# Surface concentration and the 1/Wa law of a disk electrode

To first order in the inverse Wagner number, the current density at the edge of an inset disk exceeds that at its centre by the fraction $(1-2/\pi)/\mathrm{Wa}$ of the mean. The derivation assumes that the surface concentration of the reacting ion is the same across the disk, so that the overpotential follows the local current through a single resistance. I drop that assumption for a rotating disk in a suppressed copper bath and keep the others.

## Premises and conventions

A disk of radius $a$ lies flush in an infinite insulating plane $z=0$, and I write $x=r/a$ for the scaled radius. The electrolyte fills $z>0$, the counter electrode is at infinity, and the metal is an equipotential. The state is steady, and the whole current goes into $\mathrm{Cu^{2+}+2e^-\to Cu}$. Supporting electrolyte is in excess, so I take the conductivity $\kappa$ as uniform, let the potential obey Laplace's equation, and let the copper ion move by diffusion and convection without migration.

I count the cathodic current density $i(x)$ and the cathodic overpotential $\eta(x)$ as positive, with $\eta$ measured from the equilibrium potential at bulk composition. Let $u(x)$ be the solution potential at infinity minus that at the disk surface. Then

$$\eta(x)+u(x)=V, \tag{1}$$

with the same $V$ at every point of the disk. With $\bar i$ the area mean of the current density, I define the relative deviation $j$ and the nonuniformity $\Delta$ by

$$i(x)=\bar i\,[1+j(x)],\qquad \Delta=j(1)-j(0).$$

The kinetics are a smooth function $\eta(i,c_s)$ of the local current density and the local surface concentration $c_s$. The charge-transfer resistance of unit area and the Wagner number are

$$r_{ct}=\left(\frac{\partial\eta}{\partial i}\right)_{c_s},\qquad \mathrm{Wa}=\frac{\kappa r_{ct}}{a},$$

with the derivative taken in the state of uniform current. I work to first order in $1/\mathrm{Wa}$ throughout. Since $j$ is itself of that order, I may linearise the kinetics and compute $u$ from the uniform current; the terms so omitted change $j$ at order $1/\mathrm{Wa}^2$.

## Where the assumption enters

A current $i\,dA$ drawn into the plane lowers the solution potential at distance $d$ by $i\,dA/(2\pi\kappa d)$. In polar coordinates centred on the field point, the factor $1/d$ cancels against the area element. What remains is the distance to the rim, $a(\sqrt{1-x^2\sin^2\psi}-x\cos\psi)$, integrated over the direction $\psi$. The cosine integrates to zero, so a uniform current gives

$$u(x)=\frac{\bar i a}{2\pi\kappa}\int_0^{2\pi}\sqrt{1-x^2\sin^2\psi}\;d\psi=\frac{\bar i a}{\kappa}\,\frac{2}{\pi}E(x^2), \tag{2}$$

where $E(m)$ is the complete elliptic integral of the second kind with parameter $m$. Expanding the root and integrating term by term, I get $u(0)-u(x)=(\bar i a/\kappa)\,g(x)$ with

$$g(x)=1-\frac{2}{\pi}E(x^2)=\sum_{n=1}^{\infty}e_n x^{2n},\qquad e_n=\frac{1}{2n-1}\left[\frac{1}{4^n}\binom{2n}{n}\right]^2. \tag{3}$$

Every $e_n$ is positive, and $E(1)=1$ gives $\sum e_n=1-2/\pi$. The ohmic drop at the centre therefore exceeds that at the edge by $(1-2/\pi)\,\bar i a/\kappa$.

Let $\bar c_s$ and $\bar\eta$ be the surface concentration and the overpotential in the state of uniform current. The linearised kinetics are

$$\eta-\bar\eta=r_{ct}\,\bar i\,j+\left(\frac{\partial\eta}{\partial c_s}\right)_i(c_s-\bar c_s). \tag{4}$$

The assumption enters here, by deleting the last term. Equations (1), (3) and (4) then give $j(x)-j(0)=g(x)/\mathrm{Wa}$, and at the edge

$$\Delta_0=\frac{1-2/\pi}{\mathrm{Wa}}, \tag{5}$$

with $1-2/\pi$ = 0.363. The deviation $c_s-\bar c_s$ is caused by $j$, so the deleted term is of first order in $j$, like the term retained. Restoring it will change the coefficient of $1/\mathrm{Wa}$ itself.

## How the surface concentration follows the current

The disk and the plane rotate together at angular velocity $\Omega$ in a liquid of kinematic viscosity $\nu$, and the flow is the laminar von Kármán flow. Its leading terms at the wall are

$$v_r=s\,rz,\qquad v_z=-s\,z^2,\qquad s=\zeta\,\Omega^{3/2}\nu^{-1/2},$$

where $\zeta$ is the dimensionless radial wall shear of that flow. I take the limit of large Schmidt number $\nu/D$, with $D$ the diffusivity of the ion, so that these terms describe the flow throughout the diffusion layer. I also take that layer as thin compared with $a$ and leave out radial diffusion. The concentration then obeys

$$s\,rz\,\frac{\partial c}{\partial r}-s\,z^2\frac{\partial c}{\partial z}=D\,\frac{\partial^2c}{\partial z^2}. \tag{6}$$

Far from the disk $c$ tends to the bulk value $c_b$. At the disk $2FD\,\partial c/\partial z=i$, where $F$ is Faraday's constant.

The operator $r\,\partial/\partial r$ preserves powers of $r$, so I can treat each power in the current separately. I put $c_b-c\propto x^{2n}\Theta_n(\xi)$ with $\xi=z/\ell$ and $\ell=(3D/s)^{1/3}$. Equation (6) becomes

$$\Theta_n''+3\xi^2\Theta_n'-6n\,\xi\,\Theta_n=0.$$

The substitutions $t=\xi^3$ and $\Theta_n=e^{-t}W(t)$ turn this into Kummer's equation,

$$t\,W''+\left(\tfrac23-t\right)W'-p\,W=0,\qquad p=\frac{2n+2}{3}.$$

The solution for which $\Theta_n$ vanishes at infinity is Tricomi's function $U(p,\tfrac23,t)$, whose expansion at small $t$ is

$$U=\frac{\Gamma(\frac13)}{\Gamma(p+\frac13)}+\frac{\Gamma(-\frac13)}{\Gamma(p)}\,t^{1/3}+O(t).$$

Since $t^{1/3}=\xi$, the two coefficients are $\Theta_n(0)$ and $\Theta_n'(0)$. With $\Gamma(-\tfrac13)=-3\Gamma(\tfrac23)$ and $\Gamma(\tfrac13)=3\Gamma(\tfrac43)$, their ratio gives the effective layer thickness for this power:

$$-\ell\,\frac{\Theta_n(0)}{\Theta_n'(0)}=\lambda_n\delta,\qquad \delta=\Gamma(\tfrac43)\,\ell,\qquad \lambda_n=\frac{\Gamma(\frac{2n}{3}+\frac23)}{\Gamma(\frac23)\,\Gamma(\frac{2n}{3}+1)}. \tag{7}$$

A current component $i_nx^{2n}$ thus lowers the surface concentration by $\lambda_n\delta\,i_nx^{2n}/(2FD)$.

For $n=0$ I have $\lambda_0=1$. A uniform current gives a uniform depletion,

$$\bar c_s=c_b\left(1-\frac{\bar i}{i_L}\right),\qquad i_L=\frac{2FDc_b}{\delta},$$

where $i_L$ is the Levich limiting current density; I require $\bar i<i_L$. The next three factors are $\lambda_1$ = 0.730, $\lambda_2$ = 0.620 and $\lambda_3$ = 0.556.

Euler's beta integral in the variable $y^3$, together with $\Gamma(\tfrac13)\Gamma(\tfrac23)=2\pi/\sqrt3$, writes all of these as moments of one weight:

$$\lambda_n=\int_0^1w(y)\,y^{2n}\,dy,\qquad w(y)=\frac{3\sqrt3}{2\pi}\,\frac{y}{(1-y^3)^{2/3}}. \tag{8}$$

The weight is positive and has unit integral, so the $\lambda_n$ decrease strictly with $n$. Superposing the powers gives

$$c_s(x)-\bar c_s=-\frac{\bar i\,\delta}{2FD}\int_0^1w(y)\,j(xy)\,dy. \tag{9}$$

The depletion at a given radius is therefore set by a weighted mean of the current at smaller radii, over which the outward-moving liquid has already passed.

## The corrected coefficient

I define a diffusion resistance of unit area and its ratio to the charge-transfer resistance,

$$r_d=-\left(\frac{\partial\eta}{\partial c_s}\right)_i\frac{\delta}{2FD},\qquad \beta=\frac{r_d}{r_{ct}}.$$

I consider kinetics in which depletion raises the overpotential needed for a given current, so $\beta>0$, and I hold $\beta$ fixed in the expansion in $1/\mathrm{Wa}$. Inserting (9) into (4) and using (1) and (3), I find

$$j(x)+\beta\int_0^1w(y)\,j(xy)\,dy=C+\frac{g(x)}{\mathrm{Wa}}, \tag{10}$$

with $C$ a constant. For $j=j_0+\sum_{n\ge1}j_nx^{2n}$, equation (8) shows that the left side multiplies each coefficient by $1+\beta\lambda_n$. Matching powers gives $j_n=e_n/[\mathrm{Wa}\,(1+\beta\lambda_n)]$ for $n\ge1$. The constants $j_0$ and $C$ are fixed by the zero area mean of $j$ and do not appear in $\Delta$. The series converges up to the edge because its terms are bounded by $e_n/\mathrm{Wa}$, and so

$$\Delta=\frac{1}{\mathrm{Wa}}\sum_{n=1}^{\infty}\frac{e_n}{1+\beta\lambda_n}. \tag{11}$$

At $\beta=0$ this returns (5). To separate the first correction I use the identity

$$\frac{1}{1+\beta\lambda_n}=1-\beta\lambda_n+\frac{\beta^2\lambda_n^2}{1+\beta\lambda_n},$$

which gives

$$\frac{\Delta}{\Delta_0}=1-\bar\lambda\beta+\frac{\beta^2}{1-2/\pi}\sum_{n=1}^{\infty}\frac{e_n\lambda_n^2}{1+\beta\lambda_n}. \tag{12}$$

Here $\bar\lambda$ is the mean of the $\lambda_n$ with weights $e_n$. By (3) and (8) it is a single integral,

$$\bar\lambda=\frac{\sum e_n\lambda_n}{\sum e_n}=\frac{1}{1-2/\pi}\int_0^1w(y)\,g(y)\,dy,$$

and quadrature gives $\bar\lambda$ = 0.665. **The first correction is the relative change $-\bar\lambda\beta$.** To first order in both small quantities,

$$\Delta\simeq\left(0.363-0.242\,\beta\right)\frac{1}{\mathrm{Wa}}. \tag{13}$$

The sign follows from (9): the extra current towards the edge depletes the solution there, and the depletion takes up part of the extra overpotential available at the edge.

I can also bracket the full sum for any positive $\beta$. The function $1/(1+\beta\lambda)$ is convex in $\lambda$, so Jensen's inequality gives a lower bound. For an upper bound I write it as $1-\beta\lambda/(1+\beta\lambda)$ and use $\lambda_n\le\lambda_1$ in the denominator. Together these give

$$\frac{1}{1+\bar\lambda\beta}\le\frac{\Delta}{\Delta_0}\le1-\frac{\bar\lambda\beta}{1+\beta\lambda_1}. \tag{14}$$

The lower bound exceeds $1-\bar\lambda\beta$, so the first correction overstates the reduction.

The bracket also settles which resistance belongs in the Wagner number. A uniform change of current has $\lambda_0=1$, so the slope of the steady curve of $\bar\eta$ against $\bar i$ is $r_{ct}+r_d$. Putting that slope into (5) would give $\Delta_0/(1+\beta)$, which lies below the lower bound because $\bar\lambda<1$. Thus $r_{ct}$ alone overestimates the nonuniformity and the steady slope underestimates it. The resistance that reproduces (13) to first order in $\beta$ is $r_{ct}+\bar\lambda r_d$.

## Size for a 3 mm disk in a suppressed copper bath

I model the bath by cathodic Tafel kinetics of first order in the copper ion, without a back reaction. The suppressor blocks a fraction $\theta$ of the surface, which I assume to be uniform and independent of potential and current:

$$i=i_0(1-\theta)\,\frac{c_s}{c_b}\,e^{\eta/b},\qquad b=\frac{RT}{\alpha_cF}.$$

Here $i_0$ is the exchange current density of the unblocked surface, $\alpha_c$ the cathodic transfer coefficient, $R$ the gas constant and $T$ the temperature. Solving for $\eta$ and differentiating gives

$$r_{ct}=\frac{b}{\bar i},\qquad r_d=\frac{b}{i_L-\bar i},\qquad \beta=\frac{\bar i}{i_L-\bar i}. \tag{15}$$

In this model the suppressor raises $\bar\eta$ by $-b\ln(1-\theta)$ and drops out of both $\mathrm{Wa}$ and $\beta$ at a given mean current. I therefore need no value for $\theta$ or $i_0$.

The disk has a diameter of 3 mm, so $a$ = 1.5 mm. I run it at $\Omega$ = 10 rad/s, $\bar i$ = 100 A/m² and $T$ = 298 K. The remaining inputs are assumed parameters, and the figures below belong to this model bath.

| Assumed parameter | Value |
|---|---|
| Conductivity $\kappa$ | 50 S/m |
| Bulk copper concentration $c_b$ | 250 mol/m³ |
| Diffusivity $D$ | 5.0 × 10⁻¹⁰ m²/s |
| Kinematic viscosity $\nu$ | 1 mm²/s |
| Transfer coefficient $\alpha_c$ | 0.5 |
| Wall shear constant $\zeta$ | 0.51 |

These give $b$ = 51.4 mV, $r_{ct}$ = 5.14 Ω cm² and $\mathrm{Wa}$ = 17.1. The ohmic drop differs by 1.09 mV between centre and edge, and the uncorrected result (5) is $\Delta_0$ = 2.12 %.

The diffusion layer has $\delta$ = 40.5 µm, so $i_L$ = 596 A/m² and the disk runs at 16.8 % of the limiting current. Then $r_d$ = 1.04 Ω cm² and $\beta$ = 0.202. The first correction removes $\bar\lambda\beta$ = 13.4 % of $\Delta_0$ and leaves a nonuniformity of 1.84 %.

Summing the last series in (12) to 100 terms, I get $\Delta/\Delta_0$ = 0.8822, inside the bounds 0.8818 and 0.8832 of (14). The nonuniformity with all orders of $\beta$ kept is $\Delta$ = 1.87 %. The steady slope would have given 1.77 %.

The concentration difference behind this change follows from (9), (11) and (15):

$$\frac{c_s(0)-c_s(1)}{\bar c_s}=\frac{\beta}{\mathrm{Wa}}\sum_{n=1}^{\infty}\frac{e_n\lambda_n}{1+\beta\lambda_n}=\Delta_0-\Delta .$$

The edge is poorer in copper ions than the centre by 0.250 % of $\bar c_s$, and that difference lowers the nonuniformity by 11.8 % of its uncorrected value.

At fixed mean current the Wagner number does not contain $\Omega$, whereas $i_L\propto\Omega^{1/2}$. The correction therefore brings in a dependence on rotation that (5) lacks:

| $\Omega$ (rad/s) | $i_L$ (A/m²) | $\beta$ | First correction $\bar\lambda\beta$ (%) | Full reduction $1-\Delta/\Delta_0$ (%) | $\Delta$ (%) |
|---|---|---|---|---|---|
| 5 | 422 | 0.311 | 20.7 | 17.1 | 1.76 |
| 10 | 596 | 0.202 | 13.4 | 11.8 | 1.87 |
| 40 | 1192 | 0.0915 | 6.09 | 5.73 | 2.00 |
| 160 | 2385 | 0.0438 | 2.91 | 2.83 | 2.06 |

Each term of (11) grows as $\beta$ falls, so faster rotation makes the current less uniform in this model, and $\Delta$ approaches $\Delta_0$ from below.

Compared with the full sum (11), the uncorrected $\Delta_0$ is too high at every rotation rate plotted, while the first correction (13) and the steady-slope estimate $\Delta_0/(1+\beta)$ are both too low. The curves are for the 3 mm disk in the model bath at $\bar i$ = 100 A/m², so that $\mathrm{Wa}$ stays at 17.1 and only $\beta$ changes with $\Omega$. The first correction follows the full sum closely at fast rotation and falls away from it at slow rotation, where $\beta$ is no longer small.

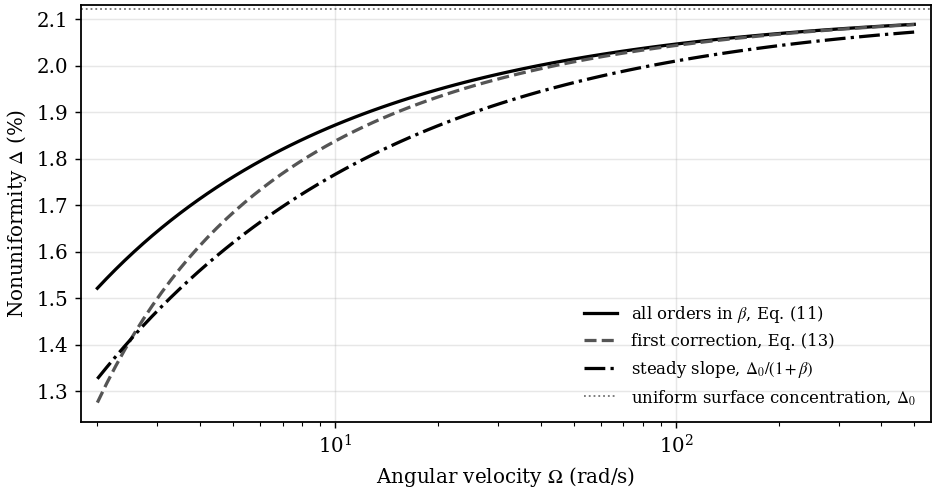

By (14), the reduction stays below a chosen fraction $\varepsilon$ if $\bar\lambda\beta\le\varepsilon$, which with (15) reads

$$\frac{\bar i}{i_L}\le\frac{\varepsilon}{\bar\lambda+\varepsilon}.$$

For $\varepsilon$ = 5 % this means a mean current of at most 6.99 % of the limiting current. At 100 A/m² the model bath meets that condition for $\Omega$ of at least 57.5 rad/s.